# Why the Stark series of hydrogen diverges, and where to stop it

Take a nonrelativistic electron without spin, bound to a fixed point nucleus of unit charge, in a uniform static field of strength $F$ along $+z$. In atomic units (energy in hartrees $E_h$, length in Bohr radii $a_{\rm B}$, field in $E_h/ea_{\rm B}$),

$$H=-\tfrac12\nabla^2-\frac1r+Fz .$$

For $F>0$ the potential falls without bound toward $z\to-\infty$. The state that grows out of 1s is defined as the solution that is regular at the nucleus and purely outgoing in that direction. Its energy is complex,

$$E=E_r-\tfrac{i}{2}\Gamma ,$$

and with the time factor $e^{-iE\tau}$ its probability density decays at the rate $\Gamma$. Rayleigh–Schrödinger perturbation theory assigns to the same state a series with real coefficients,

$$E\sim\sum_{N\ge0}a_NF^N,\qquad a_0=-\tfrac12 .$$

The index $N$ counts powers of $F$. The sign $\sim$ denotes an asymptotic expansion: for a fixed number of terms and $F\to0$, the error is of the order of the first omitted power.

## Problem 1. Separate the equation

Reduce $H\psi=E\psi$ to two ordinary differential equations, and show that $a_N$ vanishes for odd $N$.

**Solution.** Use the parabolic coordinates $\xi=r+z$ and $\eta=r-z$. The state has axial symmetry, and on such functions

$$\nabla^2=\frac{4}{\xi+\eta}\left(\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta\right).$$

Multiplying $(H-E)\psi=0$ by $-(\xi+\eta)/2$ gives

$$\left[\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta+1+\frac E2(\xi+\eta)-\frac F4(\xi^2-\eta^2)\right]\psi=0 .$$

Define $k=\sqrt{-2E}$, with $k\to1$ at zero field, and set

$$x=k\xi,\qquad y=k\eta,\qquad \varepsilon=F/k^3 .$$

The product $\psi=\chi(x)\varphi(y)$ is a solution if

$$(x\chi')'+\left(b_+-\frac x4-\frac{\varepsilon x^2}{4}\right)\chi=0, \tag{1}$$

$$(y\varphi')'+\left(b_--\frac y4+\frac{\varepsilon y^2}{4}\right)\varphi=0, \tag{2}$$

where the separation constants obey $b_++b_-=1/k$.

> **Pause and predict.** Which of the two equations lets the electron escape?

It is equation (2). Its bracket turns positive again near $y=1/\varepsilon$, and beyond that point $\varphi$ oscillates. The bracket of (1) stays negative at large $x$.

The two equations differ by the sign of $\varepsilon$. If $b_+\sim\sum b_n\varepsilon^n$, then $b_-\sim\sum b_n(-\varepsilon)^n$, and the series of the sum $B=b_++b_-$ is even in $\varepsilon$. The condition $B=1/k$ reads

$$E=-\frac{1}{2B(\varepsilon)^2},\qquad \varepsilon=F\,B(\varepsilon)^3 . \tag{3}$$

As formal series, $\varepsilon$ is therefore odd in $F$ and $E$ is even. From here on $N$ is even.

## Problem 2. Generate the coefficients

Find a recursion for the $b_n$ and a formula that turns them into the $a_N$. Evaluate $a_2$ and $a_4$.

**Solution.** The Laguerre polynomials $L_m(x)$ are orthonormal with the weight $e^{-x}$. The function $e^{-x/2}L_m$ solves (1) at $\varepsilon=0$ with $b_+=m+\tfrac12$, and

$$xL_m=(2m+1)L_m-(m+1)L_{m+1}-mL_{m-1}.$$

This relation defines a symmetric tridiagonal matrix $X$. With $\chi=e^{-x/2}\sum_mc_mL_m$, equation (1) becomes

$$\left(\tfrac12+D+\varepsilon V\right)c=b_+c,\qquad D=\mathrm{diag}(0,1,2,\dots),\qquad V=\tfrac14X^2 .$$

Expand $c=\sum_n\varepsilon^nc^{(n)}$, with $c^{(0)}=(1,0,0,\dots)$ and $c^{(n)}_0=0$ for $n\ge1$. Then $b_0=\tfrac12$, and equal powers of $\varepsilon$ give, for $n\ge1$ and $m\ge1$,

$$b_n=\left(Vc^{(n-1)}\right)_0,\qquad c^{(n)}_m=\frac1m\left(\sum_{j=1}^{n-1}b_jc^{(n-j)}-Vc^{(n-1)}\right)_m . \tag{4}$$

Each factor $V$ changes $m$ by at most 2. A chain of $n$ such steps that starts and ends at $m=0$ stays within $m\le n$, so a finite matrix gives $b_n$ without truncation error.

From $x^2=2L_0-4L_1+2L_2$ we read $V_{00}=\tfrac12$, $V_{10}=-1$ and $V_{20}=\tfrac12$. Hence

$$b_1=\tfrac12,\qquad b_2=-\frac{V_{10}^2}{1}-\frac{V_{20}^2}{2}=-\tfrac98 .$$

Two more steps give $b_3=$ 5.5625 and $b_4=$ −39.1641.

> **Pause and predict.** Equation (3) has the form $\varepsilon=F\,\Phi(\varepsilon)$. Which theorem gives the coefficients of a function of $\varepsilon$ in powers of $F$?

Lagrange's inversion theorem does. Write $[\varepsilon^n]$ for "the coefficient of $\varepsilon^n$ in". With $\Phi=B^3$ and $dE/d\varepsilon=B'/B^3$, the theorem gives

$$a_N=\frac1N\,[\varepsilon^{N-1}]\,B'B^{3N-3}=\frac{[\varepsilon^N]\,B^{3N-2}}{3N-2}. \tag{5}$$

Insert $B\sim1-\tfrac94\varepsilon^2+2b_4\varepsilon^4+\dots$ to find $a_2=-\tfrac94$ and $a_4=2b_4+18b_2^2=$ −55.5469. The value of $a_2$ implies

$$k=1+\tfrac94F^2+O(F^4). \tag{6}$$

## Problem 3. Follow the wave through the barrier

For small real $\varepsilon>0$, find the solution of (2) with $\varphi(0)=1$, from the origin to the far side of the barrier, including the relative correction of order $\varepsilon$.

**Solution.** Put $w=-\varphi'/\varphi$ and $t=\varepsilon y$, so that the outer turning point lies near $t=1$. With a dot for $d/dt$, equation (2) becomes

$$w^2=\frac{1-t}{4}+\varepsilon\left(\dot w+\frac{w-b_-}{t}\right).$$

Expand $w=W_0+\varepsilon W_1+\varepsilon^2W_2+\dots$ at fixed $t\ne1$, and use $b_-=\tfrac12-\tfrac12\varepsilon+\dots$ from Problem 2. The imaginary part of $b_-$ is left out of this expansion; Problem 4 finds it smaller than every power of $\varepsilon$.

> **Pause and predict.** How many of the $W_n$ are needed to get $\varphi$ through relative order $\varepsilon$?

Three are needed, because $\ln\varphi=-\varepsilon^{-1}\int_0^tw\,dt$ lowers every order by one. Their equations are

$$W_0^2=\frac{1-t}{4},\qquad 2W_0W_1=\dot W_0+\frac{W_0-\frac12}{t},$$

$$2W_0W_2=\dot W_1+\frac{W_1+\frac12}{t}-W_1^2 .$$

Introduce $p=\sqrt{1-t}$, so that $t=1-p^2$ and $d/dt=-(2p)^{-1}d/dp$. The root that decays away from the origin is $W_0=p/2$, and then

$$W_1=-\frac{1}{4p^2}-\frac{1}{2p(1+p)},$$

$$W_2=-\frac1{2p}\left[\frac{5}{8p^4}+\frac1{p^3}+\frac1{2p^2}+\frac1{2(1+p)^2}\right].$$

Regularity at the origin requires $w=b_-$ there. At $p=1$ the three functions equal $\tfrac12$, $-\tfrac12$ and $-\tfrac98$, which reproduces $b_0$, $-b_1$ and $b_2$.

Integrate with $\int_0^tW\,dt=\int_p^12pW\,dp$. The result is

$$\varphi=\frac{2}{(1+p)\sqrt p}\exp\left[-\frac{1-p^3}{3\varepsilon}-\varepsilon S(p)+O(\varepsilon^2)\right], \tag{7}$$

$$S(p)=\frac{35}{24}-\frac{5}{24p^3}-\frac1{2p^2}-\frac1{2p}-\frac1{2(1+p)} .$$

The constant in $S$ makes $S(1)=0$, as $\varphi(0)=1$ demands.

Near the turning point, (2) reduces to Airy's equation. Its outgoing solution is represented by a single exponential throughout a sector that reaches from $t>1$ through the upper half plane to $t<1$. We may therefore continue (7) along that path, on which $p$ turns into $-iq$ with $q=\sqrt{t-1}$. The factor $e^{p^3/3\varepsilon}$ becomes $e^{iq^3/3\varepsilon}$. Its phase increases with $y$, so the wave is outgoing.

## Problem 4. Find the width

Obtain $\Gamma(F)$ for small $F$, including the relative correction of order $F$.

**Solution.** Multiply (2) by $\varphi^*$, take the imaginary part and integrate from the origin to a point beyond the barrier:

$$J\equiv y\,\mathrm{Im}(\varphi^*\varphi')=-\mathrm{Im}\,b_-\int_0^y|\varphi|^2\,dy . \tag{8}$$

The flux is $J=-y|\varphi|^2\,\mathrm{Im}\,w$. At $p=-iq$ we have $y=(1+q^2)/\varepsilon$, and Problem 3 gives, through relative order $\varepsilon$,

$$|\varphi|^2=\frac{4e^{-2/3\varepsilon}}{q(1+q^2)}\left[1-\frac{35}{12}\varepsilon-\frac{\varepsilon}{q^2(1+q^2)}\right],$$

$$-\mathrm{Im}\,w=\frac q2\left[1+\frac{\varepsilon}{q^2(1+q^2)}\right].$$

Here and below, $e^{-2/3\varepsilon}$ means $\exp[-2/(3\varepsilon)]$. The dependence on $q$ cancels in the product:

$$J=\frac2\varepsilon\,e^{-2/3\varepsilon}\left[1-\tfrac{35}{12}\varepsilon+O(\varepsilon^2)\right].$$

The integral in (8) comes from $y$ of order one, since $|\varphi|^2$ is exponentially small at any fixed $t>0$. In that region $w=\tfrac12-\varepsilon\left(\tfrac y4+\tfrac12\right)+O(\varepsilon^2)$, so

$$\int|\varphi|^2dy=\int_0^\infty e^{-y}\left[1+\varepsilon\left(\frac{y^2}{4}+y\right)\right]dy+O(\varepsilon^2)=1+\tfrac32\varepsilon+O(\varepsilon^2).$$

Dividing the flux by this integral gives

$$\mathrm{Im}\,b_-=-\frac2\varepsilon\,e^{-2/3\varepsilon}\left[1-\tfrac{53}{12}\varepsilon+O(\varepsilon^2)\right].$$

Now add $i\,\mathrm{Im}\,b_-$ to $B$ in the condition $kB(F/k^3)=1$. To first order in this exponentially small quantity, $k$ changes by $\delta k$, where $(B-3\varepsilon B')\,\delta k=-ik\,\mathrm{Im}\,b_-$. Both $k$ and $B-3\varepsilon B'$ equal $1+O(F^2)$, and $\delta E=-k\,\delta k$. Therefore $\Gamma=-2\,\mathrm{Im}\,b_-\,[1+O(F^2)]$.

> **Pause and predict.** By (6), $\varepsilon$ and $F$ differ by a relative amount of order $F^2$. May you replace $\varepsilon$ by $F$ everywhere?

You may do so in the prefactor and in the bracket. In the exponent the difference is multiplied by $1/F$:

$$\frac{2}{3\varepsilon}=\frac{2k^3}{3F}=\frac2{3F}+\frac92F+O(F^3).$$

The quadratic Stark shift deepens the binding and so contributes a further factor $1-\tfrac92F$. Since $\tfrac{53}{12}+\tfrac92=\tfrac{107}{12}$,

$$\Gamma(F)=\frac4F\,e^{-2/3F}\left[1-\frac{107}{12}F+O(F^2)\right]. \tag{9}$$

This function vanishes faster than every power of $F$, which is consistent with all the $a_N$ being real.

## Problem 5. Connect the coefficients to the width

Take as a premise the analyticity theorem of Herbst and Simon for this state, in the following form. As a function of $\lambda=F^2$, the energy is analytic in a disc $|\lambda|\le F_0^2$ of some radius $F_0^2>0$, cut along the positive real axis. It is continuous up to the two lips of the cut and real for negative $\lambda$, and the perturbation series is its asymptotic expansion throughout the cut disc. Express $a_N$ through $\Gamma$.

**Solution.** First identify the lips.

> **Pause and predict.** Does the decaying state lie on the upper or on the lower lip?

For $\mathrm{Im}\,F>0$ the term $Fz$ has a negative imaginary part at $z<0$. It absorbs an outgoing wave and makes that wave normalizable. The upper lip therefore carries $E_r-i\Gamma/2$. By the Schwarz reflection principle the lower lip carries $E_r+i\Gamma/2$, so

$$E(\lambda+i0)-E(\lambda-i0)=-i\Gamma .$$

Apply Cauchy's formula to a contour that runs outward along the upper lip, counterclockwise around the rim, and inward along the lower lip. A small circle around the origin contributes nothing in the limit, because $E$ is bounded there. With $\lambda'=F'^2$ and $d\lambda'=2F'dF'$,

$$E=-\frac1\pi\int_0^{F_0}\frac{\Gamma(F')\,F'\,dF'}{F'^2-F^2}+C(F^2). \tag{10}$$

The rim contributes

$$C(\lambda)=\frac1{2\pi i}\int_{\rm rim}\frac{E(\lambda')\,d\lambda'}{\lambda'-\lambda},$$

which is analytic in the uncut disc. Its Taylor series $\sum C_NF^N$ has $|C_N|\le MF_0^{-N}$, where $M$ is the largest value of $|E|$ on the rim.

Expand the kernel of (10) as a finite geometric sum over even $n$:

$$\frac{F'}{F'^2-F^2}=\sum_{n=0,2,\dots}^{N-2}\frac{F^n}{F'^{\,n+1}}+\frac{F^N\,F'^{\,1-N}}{F'^2-F^2}. \tag{11}$$

By (9), each resulting integral converges at $F'=0$. For negative $F^2$ the last term contributes $O(|F|^N)$. Asymptotic coefficients are unique, so

$$a_N=-\frac1\pi\int_0^{F_0}\frac{\Gamma(F)}{F^{N+1}}\,dF+C_N . \tag{12}$$

Under the additional premise that $E$ is analytic in the whole cut plane and that $|E/\lambda|\to0$ uniformly at infinity, the rim can be removed for $N\ge2$:

$$a_N=-\frac1\pi\int_0^\infty\frac{\Gamma(F)}{F^{N+1}}\,dF .$$

The following problems use (12) and do not need this additional premise.

## Problem 6. Extract the large orders

Find $a_N$ for large even $N$, including the correction of order $1/N$. Compare the result with the recursion of Problem 2.

**Solution.**

> **Pause and predict.** Do strong or weak fields control the integral in (12) at large $N$?

Weak fields do. With the leading term of (9), the integrand is proportional to $F^{-N-2}e^{-2/3F}$ and peaks at $F=2/[3(N+2)]$. As $N$ grows, the peak moves into the region where (9) holds.

The substitution $s=2/(3F)$ turns each term into Euler's integral:

$$\int_0^\infty F^{\,j-N-2}e^{-2/3F}dF=\left(\tfrac32\right)^{N+1-j}\int_0^\infty s^{N-j}e^{-s}ds=\left(\tfrac32\right)^{N+1-j}(N-j)!\,.$$

Each further power of $F$ in the width thus costs a factor of order $1/N$. The term $j=0$ contributes

$$A_N=-\frac4\pi\left(\tfrac32\right)^{N+1}N!=-\frac6\pi\left(\tfrac32\right)^NN!$$

to $a_N$. Relative to it, the term $j=1$ contributes $-\tfrac{107}{12}\cdot\tfrac{2}{3N}$. The remainder of (9) is bounded by a multiple of the term $j=2$, which has relative order $1/[N(N-1)]$.

Extending the upper limit from $F_0$ to infinity changes the integrals by $O(F_0^{-N})$, and $C_N$ obeys a bound of the same order. Divided by $A_N$, both fall faster than every power of $1/N$. Hence

$$a_N=-\frac6\pi\left(\frac32\right)^NN!\left[1-\frac{107}{18N}+O(N^{-2})\right]. \tag{13}$$

The ratio $a_{N+2}/a_N$ grows as $\tfrac94N^2$. The radius of convergence is zero: the series diverges for every $F\ne0$, and its high terms are all negative.

Equations (4) and (5) make no use of tunneling or of analyticity, so they give an independent check.

| $N$ | $a_N$ from (4) and (5) | $a_N/A_N$ | $1-107/(18N)$ |
|---|---|---|---|
| 8 | −7.9424 × 10⁵ | 0.4024 | 0.2569 |
| 12 | −6.6263 × 10¹⁰ | 0.5583 | 0.5046 |
| 16 | −1.7347 × 10¹⁶ | 0.6609 | 0.6285 |
| 24 | −1.5341 × 10²⁸ | 0.7690 | 0.7523 |
| 32 | −1.7869 × 10⁴¹ | 0.8242 | 0.8142 |
| 34 | −4.5650 × 10⁴⁴ | 0.8340 | 0.8252 |

To isolate the coefficient of $1/N$, form $d_N=N(1-a_N/A_N)$. The term $j=2$ adds to $d_N$ a constant times $1/(N-1)$, and this cancels in the combination $(33d_{34}-31d_{32})/2$. The recursion gives 5.90 for that combination, against the limit $107/18=$ 5.94.

## Problem 7. Locate the smallest term

For small $F$, find the order at which $T_N=a_NF^N$ is smallest in magnitude, and compare that term with $\Gamma$.

**Solution.** Write $\sigma=2/(3F)$ for the tunneling exponent. By (13),

$$T_N=-\frac6\pi\frac{N!}{\sigma^N}\left[1-\frac{107}{18N}+O(N^{-2})\right],$$

$$\frac{T_{N+2}}{T_N}=\frac{(N+1)(N+2)}{\sigma^2}\left[1+O(N^{-2})\right].$$

Since $(N+1)(N+2)=(N+\tfrac32)^2-\tfrac14$, the terms shrink until $N+\tfrac32$ passes $\sigma$. The smallest term has the even order $N_*$ that satisfies

$$\sigma-\tfrac32<N_*<\sigma+\tfrac12 , \tag{14}$$

up to shifts of order $1/\sigma$ in the bounds. Thus $N_*\approx2/(3F)$.

> **Pause and predict.** What exponential does $N!/\sigma^N$ produce when $N$ is close to $\sigma$?

It produces the tunneling exponential. For $N=\sigma+\delta$ with bounded $\delta$, Stirling's formula gives

$$\frac{N!}{\sigma^N}=\sqrt{2\pi\sigma}\,e^{-\sigma}\left[1+O(1/\sigma)\right].$$

Equation (9) reads $\Gamma=6\sigma e^{-\sigma}[1+O(1/\sigma)]$. The exponentials cancel in the ratio:

$$\frac{|T_{N_*}|}{\Gamma}=\sqrt{\frac{2}{\pi\sigma}}\,\left[1+O(1/\sigma)\right]=\sqrt{\frac{3F}{\pi}}\,\left[1+O(F)\right]. \tag{15}$$

## Problem 8. Find the error of the truncated series

Stop the series just before $T_N$, and define the remainder

$$R_N=E-\sum_{n=0,2,\dots}^{N-2}T_n .$$

Find its imaginary and real parts for $N=\sigma+\delta$, with $\delta$ bounded and $F\to0$. Take $\Gamma(F)$ to be smooth and its expansion (9) to be differentiable term by term.

**Solution.** Insert (11) into (10) and approach the upper lip:

$$R_N=-\frac{F^N}{\pi}\int_0^{F_0}\frac{\Gamma(F')\,F'^{\,1-N}\,dF'}{F'^2-F^2-i0}+O\!\left((F/F_0)^N\right).$$

The last term is the tail of the Taylor series of $C$. For $N$ near $\sigma$ it behaves as $e^{-\sigma\ln(F_0/F)}$, which vanishes faster than $e^{-\sigma}$ times any power of $F$. We drop it.

The Sokhotski–Plemelj formula splits the kernel into a principal value and $i\pi$ times a delta function of $F'^2-F^2$. The latter gives

$$\mathrm{Im}\,R_N=-\frac{F^N}{\pi}\cdot\frac{\pi\,\Gamma(F)F^{1-N}}{2F}=-\frac\Gamma2$$

at every $N$, as it must, because the partial sums are real.

For the real part, insert the two terms of (9) and put $s=2/(3F')$. Extending the integral down to $s=0$ adds a term of the order already dropped, and leaves

$$\mathrm{Re}\,R_N\approx-\frac6\pi\,\mathrm P\!\!\int_0^\infty\left(\frac s\sigma\right)^Ne^{-s}\left(1-\frac{107}{18s}\right)\frac{\sigma^2}{\sigma^2-s^2}\,ds . \tag{16}$$

Without its last factor, this expression is $T_N$ in the two-term form of (13). So $\mathrm{Re}\,R_N/T_N$ is the average of that factor over a weight that peaks near $s=\sigma$.

> **Pause and predict.** The pole lies inside the peak of the weight. Does that make the real remainder much larger than $T_N$?

It does not, because the two sides of the pole cancel at leading order. With $u=s-\sigma$,

$$\frac{\sigma^2}{\sigma^2-s^2}=-\frac{\sigma}{2u}+\frac14+O(u/\sigma),$$

and the weight is proportional to

$$e^{-u^2/2\sigma}\left[1+\frac{\delta\,u}{\sigma}+\frac{u^3}{3\sigma^2}+\dots\right].$$

The factor $1-107/(18s)$ has a logarithmic slope of order $\sigma^{-2}$, which amounts to changing $\delta$ by $O(1/\sigma)$. The principal value of $1/u$ picks out the odd part of the weight. With $\langle u^2\rangle=\sigma$ at leading order, $\langle 1/u\rangle=(\delta+\tfrac13)/\sigma$, and therefore

$$\mathrm{Re}\,R_N=T_N\left[\frac1{12}-\frac\delta2+O(1/\sigma)\right]. \tag{17}$$

Raising $N$ by 2 lowers the bracket by 1, in agreement with the identity $R_N-R_{N+2}=T_N$.

At $N=N_*$, equation (14) confines the leading part of the bracket between $-\tfrac16$ and $\tfrac56$. By (15), the error in the position $E_r$ is then at most of order $\sqrt F\,\Gamma$. The error in the complex energy is

$$|R_{N_*}|=\frac\Gamma2\left[1+O(F)\right]. \tag{18}$$

No real partial sum can come closer to $E$ than $\Gamma/2$. Stopping at the smallest term reaches this bound as $F\to0$.

## Problem 9. Hydrogen 1s at $F=$ 0.02 a.u.

Find the width, the order of the smallest term, the level position and the error of the series stopped just before that term at this field, which is 1.03 × 10¹⁰ V/m. Use (9), (13) and (16) with the terms displayed there.

**Solution.** The tunneling exponent is $\sigma=$ 33.33. The leading factor of (9) is 6.68 × 10⁻¹³ and the bracket is 0.822. The width is therefore $\Gamma\approx$ 5.49 × 10⁻¹³ hartree, or 1.49 × 10⁻¹¹ eV, and the lifetime is $\hbar/\Gamma\approx$ 4.41 × 10⁻⁵ s.

> **Pause and predict.** Use (14) and (15) to name the order and the size of the smallest term before you read the table.

Equation (14) places $N_*$ between 31.8 and 33.8, so $N_*=32$. Equation (15) predicts a magnitude of 0.138 $\Gamma$, or 7.58 × 10⁻¹⁴ hartree.

The first two corrections to the energy are $T_2=$ −9.00 × 10⁻⁴ hartree and $T_4=$ −8.89 × 10⁻⁶ hartree. The series continues as follows, in hartrees.

| $N$ | $T_N$ from (4) and (5) | $T_N$ from (13) |
|---|---|---|
| 8 | −2.03 × 10⁻⁸ | −1.30 × 10⁻⁸ |
| 16 | −1.14 × 10⁻¹¹ | −1.08 × 10⁻¹¹ |
| 24 | −2.57 × 10⁻¹³ | −2.52 × 10⁻¹³ |
| 30 | −8.48 × 10⁻¹⁴ | −8.36 × 10⁻¹⁴ |
| 32 | −7.67 × 10⁻¹⁴ | −7.58 × 10⁻¹⁴ |
| 34 | −7.84 × 10⁻¹⁴ | −7.76 × 10⁻¹⁴ |

Both columns have their smallest magnitude at $N=32$, where they differ by 1.2 percent. The recursion gives $|T_{32}|/\Gamma=$ 0.140. Beyond this order the terms grow: at $N=90$, equation (13) gives −23 hartree, larger in magnitude than the unperturbed energy.

How small do the terms become, compared with the width, before they turn around? The plot shows $|T_N|$ against $N$ at $F=$ 0.02 a.u.: the points from the recursion approach the curve from (13), which passes through a shallow minimum just below $N=\sigma=$ 33.3 and then rises. Around the minimum the terms drop below $\Gamma/2\approx$ 2.74 × 10⁻¹³ hartree, the closest that any real partial sum can come to $E$, so there the first omitted term understates the error in the complex energy.

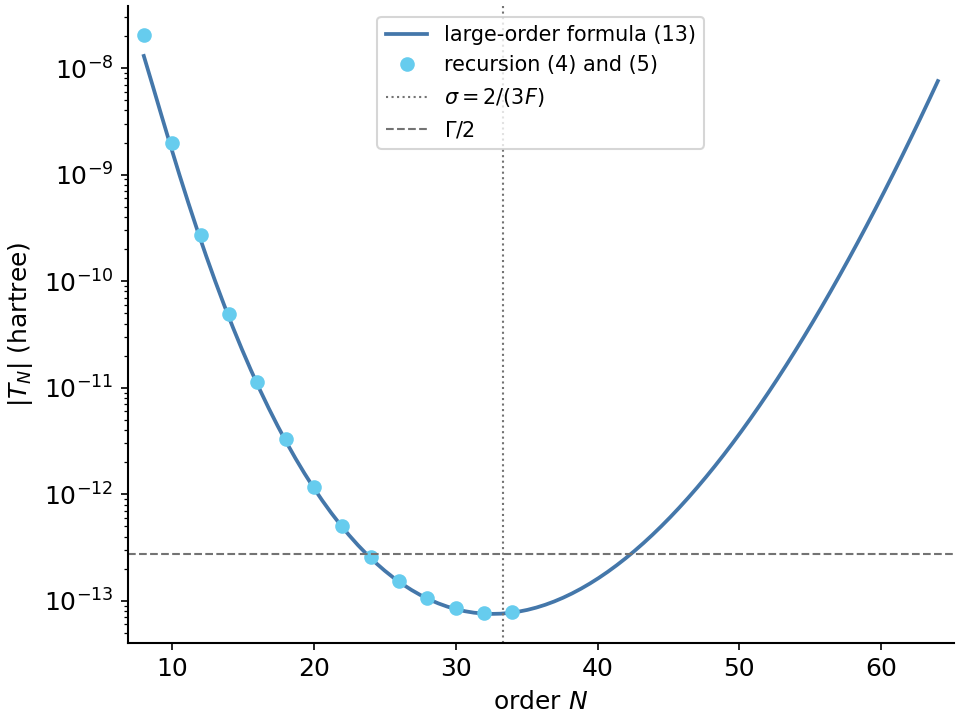

Stopping just before the smallest term, with the coefficients of the recursion, gives

$\sum_{n=0,2,\dots}^{30}T_n=$ -0.50090922425924 hartree.

> **Pause and predict.** On which side of this sum does $E_r$ lie, and which part of the remainder is the larger?

Here $\delta=32-\sigma=-\tfrac43$, so the leading part of the bracket in (17) is $\tfrac34$. Since $T_{32}$ is negative, $E_r$ lies below the sum, and the leading estimate is $\mathrm{Re}\,R_{32}\approx$ −5.8 × 10⁻¹⁴ hartree. Numerical evaluation of the principal value (16), which avoids the expansion about the peak, gives −4.9 × 10⁻¹⁴ hartree. Both estimates are smaller in magnitude than the first omitted term. Adding the second one to the partial sum gives the level position

$E_r\approx$ -0.50090922425929 hartree.

The imaginary part of the remainder, $-\Gamma/2\approx$ −2.74 × 10⁻¹³ hartree, is the larger part. The series stopped just before its smallest term thus misses the complex energy by $|R_{32}|\approx$ 2.8 × 10⁻¹³ hartree, which is 0.51 $\Gamma$.